# The steep front of a power-law diffusion profile

## The model

**Lecturer:** An acceptor A diffuses into a compound semiconductor from a surface held at concentration $C_0$, and the crystal holds none at $t=0$. Its diffusivity follows a power law with $n>0$:

$$\frac{\partial C}{\partial t}=\frac{\partial}{\partial x}\left(D\,\frac{\partial C}{\partial x}\right),\qquad D=D_0\left(\frac{C}{C_0}\right)^n .$$

Depth $x$ is counted from the surface into the crystal. We take $C$ to fall steadily to zero at a finite depth $x_f$, the front, with zero flux there and no acceptors beyond it.

**Student:** Where does a power of the concentration come from? I would have written a constant $D$.

**Lecturer:** From the exchange between two sites. Let the mobile species be a neutral interstitial that drops into a neutral vacancy of the host and becomes a substitutional acceptor:

$$\mathrm{A}_i^0+\mathrm{V}^0\rightleftharpoons \mathrm{A}_s^-+h^+ .$$

With local equilibrium, a fixed vacancy concentration and nondegenerate carriers, mass action gives $C_i=\kappa\,C\,p$, where $\kappa$ is a constant. We set the hole concentration $p$ equal to $C$ and take $C_i\ll C$. Then $C_i=\kappa C^2$, and the flux carried by the interstitials is

$$J=-D_i\frac{\partial C_i}{\partial x}=-2\kappa D_i\,C\,\frac{\partial C}{\partial x}.$$

The effective diffusivity is linear in $C$, so $n=1$ and $D_0=2\kappa D_iC_0$. The interstitial is neutral, so the electric field adds no drift term to this flux.

**Student:** And how does the front move?

**Lecturer:** The equation and its boundary values contain one length, $\sqrt{D_0t}$. So we write $C=C_0\,u(\eta)$ with $\eta=x/\sqrt{D_0t}$. The front sits at a fixed value $\eta=a_n$, which means

$$x_f=a_n\sqrt{D_0t}.$$

## The wrong attempt

**Lecturer:** Now read out your derivation of the front shape. We mark it first: **this attempt is wrong, and so is its final formula.**

**Student:** Under protest, here it is. Near the front I let the profile ride along with it: $C=g(\xi)$ with $\xi=x_f-x$. With front velocity $v$, the time derivative is $v\,g'$, and the diffusion equation becomes

$$v\,g'=\frac{d}{d\xi}\left[D_0\left(\frac{g}{C_0}\right)^n g'\right].$$

I integrate from the front, where concentration and flux vanish, and divide by $g$:

$$v=\frac{D_0}{n}\,\frac{d}{d\xi}\left(\frac{g}{C_0}\right)^n
\quad\Rightarrow\quad
\left(\frac{C}{C_0}\right)^n=\frac{n\,v\,(x_f-x)}{D_0}.$$

The front has covered the distance $x_f$ in the time $t$, so I put $v=x_f/t$ and get

$$\left(\frac{C}{C_0}\right)^n=\frac{n\,x_f\,(x_f-x)}{D_0t}\qquad\textbf{(wrong)}.$$

For the neutral interstitial, $n=1$, the profile would meet zero with a slope of magnitude $C_0x_f/(D_0t)$, which is wrong too, if you are right.

## The symptom

**Lecturer:** Put your $n=1$ formula back into the diffusion equation. With $x_f=a_1\sqrt{D_0t}$ it reads

$$C=C_0\left(a_1^2-\frac{a_1x}{\sqrt{D_0t}}\right)\qquad\text{(wrong)}.$$

Take the time derivative at fixed $x$, then set $x=x_f$. What do you find?

**Student:** The first term is constant. The second gives

$$\left.\frac{\partial C}{\partial t}\right|_{x_f}=\frac{C_0a_1x_f}{2t\sqrt{D_0t}}=\frac{C_0a_1^2}{2t}.$$

**Lecturer:** And the right-hand side, for $n=1$?

**Student:** It is $(D_0/C_0)\left[(\partial C/\partial x)^2+C\,\partial^2C/\partial x^2\right]$. At the front $C=0$, so the square of the slope remains:

$$\frac{D_0}{C_0}\left(\frac{C_0a_1}{\sqrt{D_0t}}\right)^2=\frac{C_0a_1^2}{t}.$$

The two sides differ by a factor of 2. But my formula is a straight line near the front, and the true profile may be curved. Couldn't the curvature supply the missing half?

**Lecturer:** Add a curvature term $K(t)(x_f-x)^2$ and repeat the test. Its time derivative is

$$\dot K\,(x_f-x)^2+2\,(x_f-x)\,\dot x_f\,K ,$$

which vanishes at $x=x_f$. On the other side, the term leaves the slope at the front unchanged, and its second derivative is multiplied by $C=0$. So the curvature changes neither side at the front, and the factor of 2 stays.

## The faulty line

**Student:** Then which line is to blame? The integration looked clean.

**Lecturer:** The integration is sound. The faulty line is

$$v=\frac{x_f}{t}\qquad\text{(wrong)}.$$

The $v$ in your equation came from differentiating $g(x_f(t)-x)$ with respect to time. It is therefore the velocity at the moment $t$:

$$v=\frac{dx_f}{dt}=\frac{d}{dt}\left(a_n\sqrt{D_0t}\right)=\frac{x_f}{2t}.$$

**Student:** Distance over time is a velocity. The front did start at the surface at time zero.

**Lecturer:** It is the mean velocity since the start. For a front that slows down, that differs from the present velocity. Let the diffusion run from $t$ to $4t$: the square-root law takes the front from $x_f$ to $2x_f$. A front with the constant velocity $x_f/t$ would have reached $4x_f$.

**Student:** So I used the square-root law for the position and a linear law for the velocity.

**Lecturer:** Yes, and the two contradict each other. Your substitution test exposed this because it differentiated the square root.

## The mended derivation

**Student:** Then I keep my lines and replace the velocity:

$$\left(\frac{C}{C_0}\right)^n=\frac{n\,v\,(x_f-x)}{D_0},\quad v=\frac{x_f}{2t}
\quad\Rightarrow\quad
\boxed{\left(\frac{C}{C_0}\right)^n\simeq\frac{n\,x_f\,(x_f-x)}{2D_0t}}$$

But now I distrust the first line as well. The profile stretches while it moves, and I treated it as rigid. Who says that the stretching doesn't cost another factor?

**Lecturer:** A fair objection, so let us derive the law without a rigid profile. Inserting $C=C_0u(\eta)$ into the diffusion equation gives

$$\left(u^nu'\right)'=-\frac{\eta}{2}\,u' ,$$

where the prime means $d/d\eta$. Write $a$ for $a_n$ and integrate from $\eta$ to $a$. The flux vanishes at $a$, hence

$$u^nu'=\frac12\int_\eta^{a}s\,u'(s)\,ds .$$

Under the integral $u'\le0$, the factor $s$ lies between $\eta$ and $a$, and the integral of $u'$ alone is $-u(\eta)$. Therefore

$$-\frac{a}{2}\,u\;\le\;u^nu'\;\le\;-\frac{\eta}{2}\,u .$$

Divide by $u$, multiply by $n$, and you have bounds on the derivative of $u^n$:

$$-\frac{na}{2}\;\le\;\left(u^n\right)'\;\le\;-\frac{n\eta}{2}.$$

**Student:** One more integration up to the front, where $u=0$, gives

$$\frac{n}{4}\left(a^2-\eta^2\right)\;\le\;u^n\;\le\;\frac{n}{2}\,a\,(a-\eta).$$

The upper bound is the boxed formula, since $a/\sqrt{D_0t}=x_f/(D_0t)$.

**Lecturer:** And the lower bound is the upper one times $(a+\eta)/(2a)$. That factor tends to 1 at the front, so both bounds merge there. The sign $\simeq$ in the box means this: the ratio of the two sides tends to 1 as $x\to x_f$. The stretching costs no factor at leading order.

**Student:** What does this say about the slope? The front is called steep.

**Lecturer:** Divide the bounds on $u^nu'$ by $u^n$. Near the front, $u'$ behaves as $-(a/2)\,u^{1-n}$, and $u$ goes to zero. Three cases follow:

- For $n>1$ the slope at the front is infinite.
- For $n=1$ it is finite, with $\partial C/\partial x=-C_0x_f/(2D_0t)$.
- For $0<n<1$ it is zero.

Our neutral interstitial is the middle case: the profile meets zero at a finite angle.

**Student:** Let me try one last rescue of my formula. The constant $a_1$ was never calculated. Could a different $a_1$ absorb my factor of 2?

**Lecturer:** To get the right slope from your formula, you would have to halve $a_1$, which puts the front at half its depth. The bounds forbid that. At the surface $\eta=0$ and $u=1$, so

$$\frac{na_n^2}{4}\le1\le\frac{na_n^2}{2}
\quad\Rightarrow\quad
\sqrt{\frac2n}\le a_n\le\frac{2}{\sqrt n}.$$

For $n=1$ the constant lies between $\sqrt2$ and 2. Half of it is at most 1, which is below the lower limit.

## The front constant for the linear law

**Student:** To put a size on the error I need $a_1$ itself.

**Lecturer:** Count inward from the front with $z=1-x/x_f$, and write $u=a_1^2f(z)$. For $n=1$ the constant then drops out of the equation:

$$\frac{d}{dz}\left(f\,\frac{df}{dz}\right)=\frac{1-z}{2}\,\frac{df}{dz}.$$

Insert $f=\sum_{k\ge1}c_kz^k$. The front slope fixes $c_1=1/2$, and comparing the coefficients of $z^{k-1}$ gives, for $k\ge2$,

$$c_k=-\frac{1}{k^2}\left[(k-1)\,c_{k-1}+k(k+1)\sum_{i=2}^{k-1}c_i\,c_{k+1-i}\right].$$

For $k=2$ the sum is empty, so $c_2=-1/8$. The surface condition $u=1$ at $z=1$ then yields $a_1=1/\sqrt{f(1)}$. Summed through $k=8$, the series gives $a_1=$ 1.616.

**Student:** And how do I know that the truncated series can be trusted?

**Lecturer:** By a condition that was not used to build it. Multiply the $n=1$ equation for $u$ by $\eta$ and integrate from 0 to $a_1$. Integration by parts turns the left side into $-\int uu'\,d\eta=1/2$ and the right side into $\int\eta u\,d\eta$. Hence

$$\int_0^{a_1}\eta\,u\,d\eta=\frac12 .$$

The truncated series gives 0.50000 for this integral.

## The size of the error

**Lecturer:** Now take a model semiconductor with an assumed $D_0$ of 10⁻¹² cm$^2$/s, an assumed surface concentration $C_0$ of 10¹⁹ cm$^{-3}$, and a diffusion time of 3600 s. Where is the front, and how fast does it move?

**Student:** The length $\sqrt{D_0t}$ is 600 nm, so the front lies at 970 nm. Its velocity is $x_f/(2t)$, or 0.135 nm/s. My wrong line would have claimed 0.269 nm/s.

**Lecturer:** Compare three quantities: the magnitude of the slope at the front, the concentration 50 nm behind the front, and the distance behind the front at which $C$ reaches 5 × 10¹⁷ cm$^{-3}$. The last column comes from the series.

| Quantity | Wrong formula | Mended formula | Series |
|---|---|---|---|
| Slope at the front (cm$^{-4}$) | 2.69 × 10²³ | 1.35 × 10²³ | 1.35 × 10²³ |
| Concentration behind the front (cm$^{-3}$) | 1.35 × 10¹⁸ | 6.73 × 10¹⁷ | 6.65 × 10¹⁷ |
| Distance behind the front (nm) | 18.6 | 37.1 | 37.5 |

**Student:** The mended formula doesn't match the series in the last two rows either. Why is its deviation forgiven and mine not?

**Lecturer:** Because its relative deviation tends to zero at the front and yours does not. By the bounds, the mended concentration for $n=1$ exceeds the true one by at most the fraction $(x_f-x)/(2x_f)$ of the mended value. At 50 nm that is 2.6 percent. Your concentration there is 2.03 times the series value, and at the front itself your slope is still twice the correct one.

Replacing the mean velocity $x_f/t$ by the present velocity $x_f/(2t)$ turns your steep line into the tangent of the true profile at the front. The plot shows both formulas and the series for $n=1$ against the distance behind the front, with $D_0$ = 10⁻¹² cm$^2$/s, $C_0$ = 10¹⁹ cm$^{-3}$ and $t$ = 3600 s. The series bends away below the mended line farther from the front, while the wrong line leaves the front at twice the slope.

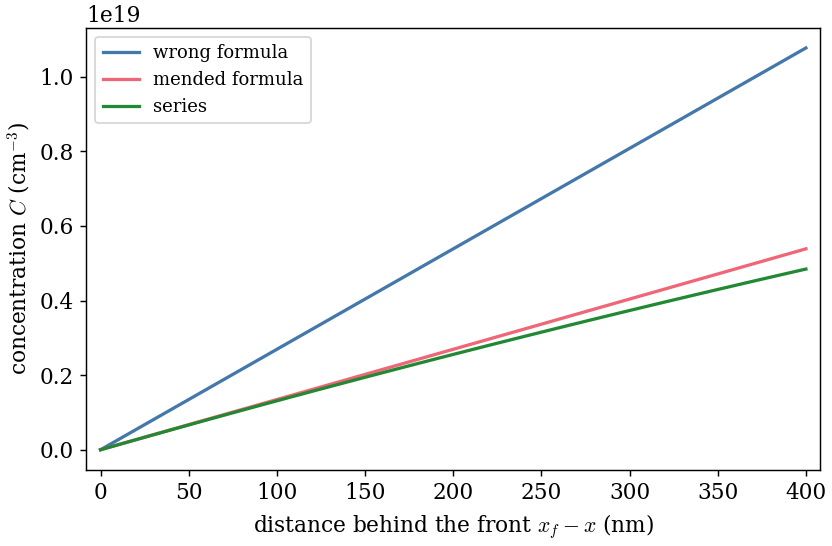

**Student:** Suppose I use the formula backwards and determine $D_0$ from a profile.

**Lecturer:** Let $G$ be the magnitude of the front slope for $n=1$. The mended formula gives $D_0=C_0x_f/(2Gt)$, and the slip gives $C_0x_f/(Gt)$. With the correct slope of our model, the slip returns 2.00 × 10⁻¹² cm$^2$/s, twice the value we put in.

**Student:** And for other exponents, is it a factor of 2 again?

**Lecturer:** The slip doubles $(C/C_0)^n$. At a fixed small distance behind the front, the leading-order concentration comes out too large by the factor $2^{1/n}$. At a fixed low concentration, the leading-order distance from the front comes out too small by a factor of 2, whatever $n$ is. For the neutral interstitial, $n=1$, both factors equal 2.